# Trap-limited hydrogen passivation front

Hydrogen that diffuses into p-type silicon binds to acceptors and passivates them. The depth, shape and width of the passivated layer follow from one diffusion equation coupled to one capture reaction.

## 1. Premises and notation

The crystal fills the half-space $x>0$. "Hydrogen" means one isotope, protium or deuterium. Densities are averages over planes of constant $x$:

- $H(x,t)$: mobile hydrogen;
- $A(x,t)$: unpassivated acceptors;
- $C(x,t)$: acceptor–hydrogen complexes.

**P1. Traps.** Acceptors and complexes are immobile. The total acceptor density $N_A$ is uniform, and each acceptor binds at most one hydrogen atom. Hence $A+C=N_A$.

**P2. Transport.** The flux of mobile hydrogen is $J=-D_H\,\partial_xH$, counted positive into the crystal. The temperature and the diffusion coefficient $D_H$ are constant. The mobile species is treated as neutral, so the flux has no drift term.

**P3. Reaction.** Complexes form at the rate $kHA$ per unit volume, with constant $k$, and do not dissociate. The model contains no other trap and no formation of molecules.

**P4. Initial and boundary values.** At $t=0$, $H=0$ and $A=N_A$ throughout the crystal. For $t>0$ the surface stays at $x=0$ and the source holds $H(0,t)=H_0$. The solution is bounded, and $H$ and $\partial_xH$ vanish as $x\to\infty$, uniformly over any finite time interval.

**P5. Rate constant.** Each acceptor captures like an isolated absorbing sphere of radius $R$ in a steady diffusion field. This is Smoluchowski's model, with the conditions $N_AR^3\ll1$ and $t\gg R^2/D_H$.

At distance $\rho$ from the centre of such a sphere, the solution of Laplace's equation that vanishes at $\rho=R$ and tends to $H$ far away is $H(1-R/\rho)$. The inward current is $4\pi\rho^2D_H\cdot HR/\rho^2=4\pi RD_HH$. Equating it to the capture rate per acceptor, $kH$, gives

$$k=4\pi RD_H. \tag{1}$$

**Convention.** The passivated depth $x_f(t)$ is the depth at which half of the acceptors are passivated, $C=N_A/2$. The front width $w$ is the distance between the depths at which $C/N_A$ equals $9/10$ and $1/10$.

## 2. Rate equations

Mobile hydrogen changes by the divergence of its flux and by capture. Each capture removes one unpassivated acceptor. By P1–P3,

$$\partial_tH=D_H\,\partial_x^2H-kHA,\qquad \partial_tA=-kHA. \tag{2}$$

Since $\partial_tC=-\partial_tA=kHA$, the reaction term cancels in the balance of total hydrogen:

$$\partial_t(H+C)=D_H\,\partial_x^2H. \tag{3}$$

## 3. Reduction to one equation

Define the dimensionless exposure

$$u(x,t)=k\int_0^tH(x,t')\,dt'.$$

At fixed $x$ the second of equations (2) reads $\partial_t\ln A=-\partial_tu$. With $A=N_A$ and $u=0$ at $t=0$,

$$A=N_Ae^{-u},\qquad C=N_A\left(1-e^{-u}\right). \tag{4}$$

The passivated fractions $1/10$, $1/2$ and $9/10$ thus correspond to $u=\ln(10/9)$, $\ln2$ and $\ln10$.

By (4), $A>0$. The first of equations (2) is then a diffusion equation for $H$ with a positive absorption coefficient $kA$. The maximum principle for bounded solutions of such an equation, with the data of P4, gives

$$0<H\le H_0\qquad(t>0). \tag{5}$$

Integrate (3) over time from $0$ to $t$. On the left, $H+C$ starts from zero. On the right, the time integral of $H$ is $u/k$. With (4),

$$H+N_A\left(1-e^{-u}\right)=\frac{D_H}{k}\,\partial_x^2u. \tag{6}$$

Division by $N_A$ leaves one length, the capture length

$$\ell=\sqrt{\frac{D_H}{kN_A}}=\frac{1}{\sqrt{4\pi RN_A}}, \tag{7}$$

where the second form uses (1). It is the diffusion length belonging to the lifetime $1/(kN_A)$ of a mobile atom in unpassivated material. Introduce

$$\xi=\frac{x}{\ell},\qquad \tau=kH_0t,\qquad \varepsilon=\frac{H_0}{N_A},\qquad h=\frac{H}{H_0}.$$

Subscripts $\xi$ and $\tau$ denote partial derivatives. From $\partial_tu=kH$ follows $h=u_\tau$. Equation (6) becomes

$$u_{\xi\xi}=1-e^{-u}+\varepsilon h,\qquad u(0,\tau)=\tau,\qquad u(\infty,\tau)=0. \tag{8}$$

No term has been dropped. Two parameters remain:

- $\varepsilon$ compares the mobile density with the trap density. The condition $N_A\gg H_0$ is $\varepsilon\ll1$.
- $\tau$ is the exposure at the surface, where $A=N_Ae^{-\tau}$. "Strong trapping" is defined as $\tau\gg1$.

## 4. First integral and bounds

Fix $\tau>0$. By (5), $u>0$ and $0<h\le1$, so the right side of (8) is positive and $u$ is convex in $\xi$. Its slope therefore rises with depth, and by P4 it tends to zero. Hence $u_\xi<0$: the exposure falls monotonically from $\tau$ to $0$, and it can serve as the integration variable along the profile.

Multiply (8) by $-u_\xi$ and integrate from $\xi$ to $\infty$. The left side gives $u_\xi^2/2$. On the right, substitute the exposure $v$ for the depth:

$$\tfrac12u_\xi^2=\int_0^u\left(1-e^{-v}\right)dv+\varepsilon\int_0^uh\,dv.$$

Define

$$G(u)=u-1+e^{-u},\qquad g(u)=\sqrt{2G(u)}. \tag{9}$$

The first integral equals $G(u)$. The second lies between $0$ and $u$, because $0<h\le1$. Therefore

$$g(u)\le-u_\xi\le g(u)\sqrt{1+\varepsilon\,b(u)},\qquad b(u)=\frac{u}{G(u)}. \tag{10}$$

The function $b$ decreases. Indeed

$$b'(u)=\frac{(1+u)e^{-u}-1}{G(u)^2}<0,$$

since $e^u>1+u$ for $u>0$.

Take two exposure levels $0<u_1<u_2\le\tau$. Their separation in depth is $\Delta\xi=\int_{u_1}^{u_2}dv/|u_\xi|$. Insert (10), use $b(v)\le b(u_1)$ on the interval, and define

$$\Phi(u)=\int_{\ln2}^{u}\frac{dv}{g(v)}. \tag{11}$$

The result is

$$\frac{\Phi(u_2)-\Phi(u_1)}{\sqrt{1+\varepsilon\,b(u_1)}}\le\Delta\xi\le\Phi(u_2)-\Phi(u_1). \tag{12}$$

These bounds hold for every $\varepsilon$ and every $\tau$. For fixed levels $u_1$ and $u_2$ they determine $\Delta\xi$ up to a relative error of at most $\sqrt{1+\varepsilon\,b(u_1)}-1\le\varepsilon\,b(u_1)/2$, which vanishes with $\varepsilon$.

## 5. Profile for $H_0\ll N_A$

Put $u_2=\tau$, which is the surface, and $u_1=u$. As $\varepsilon\to0$ at fixed $u$ and $\tau$, the two bounds in (12) coincide, and the depth of the level $u$ is

$$\xi=\Phi(\tau)-\Phi(u). \tag{13}$$

The function $\Phi$ increases. For small $u$, $G\simeq u^2/2$ and $g\simeq u$, so $\Phi\to-\infty$ like $\ln u$. For large $u$, $g\simeq\sqrt{2u}$, so $\Phi\to+\infty$. Equation (13) therefore has one solution $u$ at each depth:

$$u=\Phi^{-1}\big(\Phi(\tau)-\xi\big).$$

Time enters through the shift $\Phi(\tau)$ and nowhere else. By (4), **the profile of passivated acceptors moves into the crystal without changing shape**.

The mobile density of this limiting solution follows from $h=u_\tau$. Differentiating (13) at fixed $\xi$ gives $0=1/g(\tau)-u_\tau/g(u)$, that is

$$\frac{H}{H_0}=\frac{g(u)}{g(\tau)}. \tag{14}$$

At the surface $u=\tau$, and (14) returns $H=H_0$, as P4 requires.

## 6. Position of the front

The level $u=\ln2$ lies inside the crystal once $\tau>\ln2$. Put $u_1=\ln2$ and $u_2=\tau$ in (12), and note $\Phi(\ln2)=0$:

$$\frac{\ell\,\Phi(\tau)}{\sqrt{1+b_f\,\varepsilon}}\le x_f\le\ell\,\Phi(\tau). \tag{15}$$

Here $b_f=\ln2/(\ln2-\tfrac12)$ = 3.59.

It remains to evaluate $\Phi$ at large argument. Differentiating $g^2=2G$ gives $gg'=1-e^{-v}$, which rearranges to

$$\frac1g=g'+\frac{e^{-v}}{g}.$$

Integrate from $\ln2$ to $u$. Write the integral of the last term as the integral to infinity minus its tail:

$$\Phi(u)=g(u)-\delta-r(u), \tag{16}$$

$$\delta=g(\ln2)-\int_{\ln2}^{\infty}\frac{e^{-v}}{g(v)}\,dv,\qquad r(u)=\int_u^\infty\frac{e^{-v}}{g(v)}\,dv.$$

Quadrature gives $\delta$ = 0.161. Since $g$ increases, the remainder obeys $0<r(u)<e^{-u}/g(u)$ and is exponentially small at large $u$.

For $\tau\gg1$ the binomial expansion gives

$$g(\tau)=\sqrt{2\tau}\,\sqrt{1-\frac{1-e^{-\tau}}{\tau}}=\sqrt{2\tau}\left[1-\frac1{2\tau}+O(\tau^{-2})\right].$$

The leading factor, converted to a length, is

$$x_0\equiv\ell\sqrt{2\tau}=\sqrt{\frac{D_H}{kN_A}\cdot2kH_0t}=\sqrt{\frac{2D_HH_0t}{N_A}}. \tag{17}$$

The rate constant has cancelled. With (16),

$$\ell\,\Phi(\tau)=x_0\left[1-\frac{\delta}{\sqrt{2\tau}}-\frac1{2\tau}+O(\tau^{-2})\right]. \tag{18}$$

Both bounds in (15) thus approach $x_0$ as $\varepsilon\to0$ and $\tau\to\infty$, in either order:

$$\boxed{\,x_f\simeq\sqrt{\frac{2D_HH_0t}{N_A}}\qquad\text{for }H_0\ll N_A\text{ and }kH_0t\gg1\,} \tag{19}$$

The range of validity is P1–P4 together with these two inequalities. By (17), the second is equivalent to $x_0\gg\ell$. Because $\delta>0$, $r>0$ and $g(\tau)<\sqrt{2\tau}$, the depth $x_f$ is smaller than $x_0$ at every time.

## 7. Sharpness of the front

For $\tau>\ln10$ both levels that define the width lie inside the crystal. Put $u_1=\ln(10/9)$ and $u_2=\ln10$ in (12):

$$\frac{\omega\,\ell}{\sqrt{1+b_w\,\varepsilon}}\le w\le\omega\,\ell,\qquad \omega=\int_{\ln(10/9)}^{\ln10}\frac{dv}{g(v)}. \tag{20}$$

The constants are $\omega$ = 3.45 and $b_w=b(\ln(10/9))$ = 19.7.

For $\varepsilon\to0$ the width is $\omega\ell$. By (7) it is set by $R$ and $N_A$, and it is independent of $t$, $D_H$ and $H_0$. The depth meanwhile grows as $\sqrt t$, so

$$\frac{w}{x_0}\le\frac{\omega}{\sqrt{2kH_0t}}. \tag{21}$$

The condition $kH_0t\gg1$ that gives the square-root law also makes the front sharp.

The two flanks of the limiting profile follow from (13).

**Ahead of the front**, $u\ll1$. Here $u_\xi=-g(u)\simeq-u$ and $C\simeq N_Au$. The complexes decay as $C\propto e^{-x/\ell}$, and by (14) so does the mobile hydrogen.

**Behind the front**, $u\gg1$. Equation (13) reads $\Phi(u)=(x_f-x)/\ell$. Dropping the exponentially small terms in (16) and (9) gives $g(u)\simeq(x_f-x)/\ell+\delta$ and $u\simeq1+g^2/2$. Then (4) yields

$$A\simeq N_A\exp\left[-1-\frac12\left(\frac{x_f-x}{\ell}+\delta\right)^2\right].$$

The remaining acceptors fall off as a Gaussian towards the surface.

## 8. Mobile hydrogen, flux and uptake

This section uses the limiting solution, $\varepsilon\to0$. Insert (16) into (13) to get $g(u)=g(\tau)-\xi+r(u)-r(\tau)$. Equation (14) becomes

$$\frac{H}{H_0}=1-\frac{x}{\ell\,g(\tau)}+\frac{r(u)-r(\tau)}{g(\tau)}.$$

Behind the front the last term is exponentially small, and $\ell g(\tau)\simeq x_0$. The mobile density falls linearly across the passivated layer:

$$H\simeq H_0\left(1-\frac{x}{x_0}\right).$$

The uptake $Q$ is the number of hydrogen atoms per unit area in the crystal. Integrate (6) over depth and use $-u_\xi=g(\tau)$ at the surface:

$$Q=\int_0^\infty(H+C)\,dx=N_A\,\ell\,g(\tau). \tag{22}$$

For $\tau\ll1$, $g\simeq\tau$ and the uptake is linear in time. For $\tau\gg1$ it is $Q\simeq N_Ax_0$, one atom for each acceptor in a layer of thickness $x_0$.

The surface flux is $dQ/dt$. With $g'=(1-e^{-\tau})/g$ and $kN_A\ell^2=D_H$,

$$J(0,t)=\frac{D_HH_0\left(1-e^{-\tau}\right)}{\ell\,g(\tau)}\simeq\frac{D_HH_0}{x_0}\qquad(\tau\gg1).$$

For strong trapping, $dQ/dt=J(0,t)$ is therefore the balance

$$N_A\frac{dx_0}{dt}=\frac{D_HH_0}{x_0}.$$

The flux carried down the linear gradient is spent on filling traps at the front. Integration from $x_0=0$ gives $x_0^2=2D_HH_0t/N_A$. The factor 2 in (19) comes from $\int x_0\,dx_0=x_0^2/2$.

## 9. Correction in $H_0/N_A$ for instantaneous capture

Let $k\to\infty$ at fixed $D_H$, $t$ and $\varepsilon$. Then $\ell\to0$, and by (12) the distance between any two levels of passivation vanishes. The profile $C$ becomes a step of height $N_A$ at a depth $s(t)$, the limit of $x_f$.

- Ahead of the step, $\int_0^tH\,dt'=u/k\to0$, so $H=0$.
- Behind it, $C=N_A$ is constant, so (3) reduces to $\partial_tH=D_H\partial_x^2H$.
- At the step, $H$ is continuous, since a jump would carry an infinite flux. Hence $H(s,t)=0$.
- Advancing the step by $ds$ binds $N_A\,ds$ atoms per unit area, which the flux must supply. Hence $-D_H\,\partial_xH=N_A\,ds/dt$ at $x=s$.

This is a one-phase Stefan problem. The diffusion equation and both boundary values of $H$ are met by

$$H=H_0\left[1-\frac{\operatorname{erf}\big(x/2\sqrt{D_Ht}\big)}{\operatorname{erf}\lambda}\right],\qquad s=2\lambda\sqrt{D_Ht}, \tag{23}$$

with a constant $\lambda$. The flux condition reads

$$H_0\sqrt{\frac{D_H}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}=N_A\,\lambda\sqrt{\frac{D_H}{t}}.$$

Time cancels, leaving

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon. \tag{24}$$

The left side rises monotonically from $0$ to $\infty$, so there is one positive root. For small $\lambda$ the left side is $2\lambda^2+\tfrac43\lambda^4+O(\lambda^6)$. Inversion gives $2\lambda^2=\varepsilon-\varepsilon^2/3+O(\varepsilon^3)$. Since $s/x_0=\sqrt{2\lambda^2/\varepsilon}$,

$$s=x_0\left[1-\frac{\varepsilon}{6}+O(\varepsilon^2)\right]. \tag{25}$$

A bound for every $\varepsilon$ follows from the first moment of (3). Multiply by $x$ and integrate by parts, using P4:

$$\frac{d}{dt}\int_0^\infty x\,(H+C)\,dx=D_H\Big[x\,\partial_xH-H\Big]_0^\infty=D_HH_0.$$

The moment starts from zero, so it equals $D_HH_0t$ whatever the value of $k$. For the step profile this is

$$\tfrac12N_As^2+\int_0^sxH\,dx=D_HH_0t.$$

The profile (23) is convex in $x$ and lies below its chord $H_0(1-x/s)$. The integral therefore lies between $0$ and $H_0s^2/6$, which gives

$$\frac{x_0}{\sqrt{1+\varepsilon/3}}<s<x_0. \tag{26}$$

The front lags behind $x_0$ because part of the fixed first moment is carried by hydrogen that is still mobile.

## 10. Consequences

Under the conditions of (19):

- The depth grows as $\sqrt t$ and falls as $1/\sqrt{N_A}$. Passivating a layer of thickness $d$ takes the time $N_Ad^2/(2D_HH_0)$.
- The depth is the fraction $\sqrt{2\varepsilon}$ of the trap-free diffusion length $\sqrt{D_Ht}$.
- At known $N_A$, the slope of $x_f^2$ against $t$ fixes the product $D_HH_0$. It does not separate the two factors.
- At known $N_A$, the width fixes the capture radius, $R=\omega^2/(4\pi N_Aw^2)$, by (7) and (20) with $\varepsilon\to0$.

## 11. Numerical illustration: deuterium plasma on boron-doped silicon

A silicon wafer with a boron density $N_A$ = 10¹⁸ cm⁻³ is exposed to a deuterium plasma at 100 °C for $t$ = 3600 s. It is described by P1–P5 with three assumed parameters, taken to apply at this temperature:

- diffusion coefficient of mobile deuterium, $D_H$ = 10⁻¹⁰ cm²/s;
- surface density of mobile deuterium, $H_0$ = 10¹⁵ cm⁻³;
- capture radius, $R$ = 1 nm.

The results below are those of this model.

**Conditions.** The quantities in P5 are $N_AR^3$ = 0.0010 and $R^2/D_H$ = 1.0 × 10⁻⁴ s, so both of its conditions are met. Equation (1) gives $k$ = 1.26 × 10⁻¹⁶ cm³/s, and (7) gives $\ell$ = 8.92 nm. The two parameters are $\varepsilon$ = 0.0010 and $\tau$ = 452, so the conditions of (19) are met at the end of the treatment.

**Growth of the layer.** The table compares the square-root law (17) with the depth $\ell\Phi(\tau)$ obtained by quadrature of (11). By (15), the depth $x_f$ of the full equations (2) lies below $\ell\Phi(\tau)$ by at most 0.18 %.

| $t$ (s) | $\tau$ | $x_0$ (nm) | $\ell\Phi(\tau)$ (nm) | $\omega\ell/x_0$ |
|---|---|---|---|---|
| 60 | 7.54 | 34.6 | 30.8 | 0.89 |
| 600 | 75.4 | 109.5 | 107.4 | 0.28 |
| 3600 | 452 | 268.3 | 266.6 | 0.11 |

**Corrections at the end of the treatment.** The finite capture rate lowers the depth below $x_0$ by 0.65 %, in agreement with (18). For instantaneous capture, the finite value of $\varepsilon$ lowers it by 0.017 %, from (24). The lower bound in (15), which includes both effects, places $x_f$ within one per cent of $x_0$.

The plot below shows the depth $\ell\Phi(\tau)$ and the square-root law $x_0$ against time for the same $N_A$, $D_H$, $H_0$ and $R$, together with the width $\omega\ell$ that the front has once $\tau>\ln10$. The depth lies below $x_0$ throughout, by 11 % at $t$ = 60 s, when the layer is about as deep as the front is wide. At later times the two curves merge and the depth far exceeds the constant width, so the square-root law becomes accurate as the front becomes sharp.

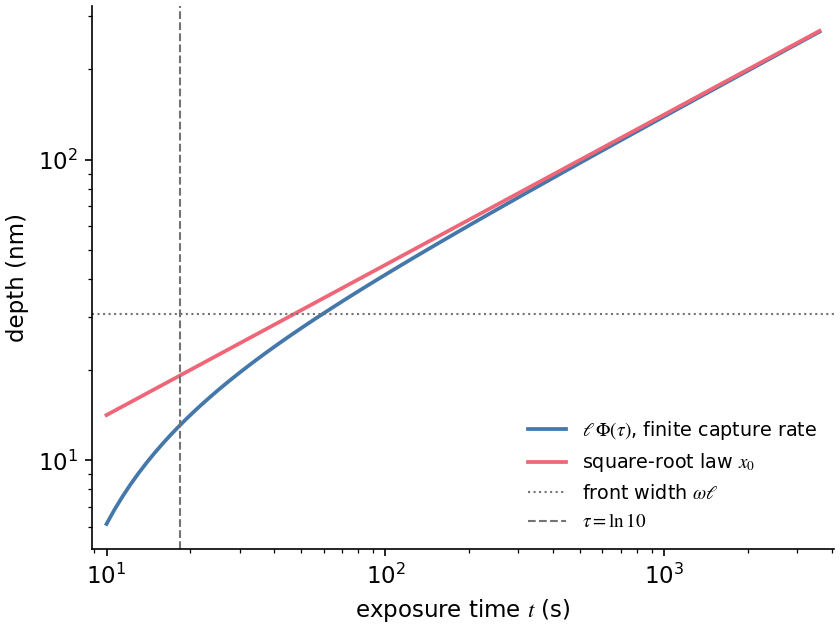

**Final state.** By (22) the wafer has taken up 2.68 × 10¹³ deuterium atoms per cm². By (14) the mobile density at the half-passivation depth is 0.021 times its surface value. The trap-free diffusion length would be $\sqrt{D_Ht}$ = 6000 nm. With trapping, the boron is passivated to a depth $\sqrt{2D_HH_0t/N_A}$ = 268 nm, behind a front of width $\omega\ell$ = 31 nm.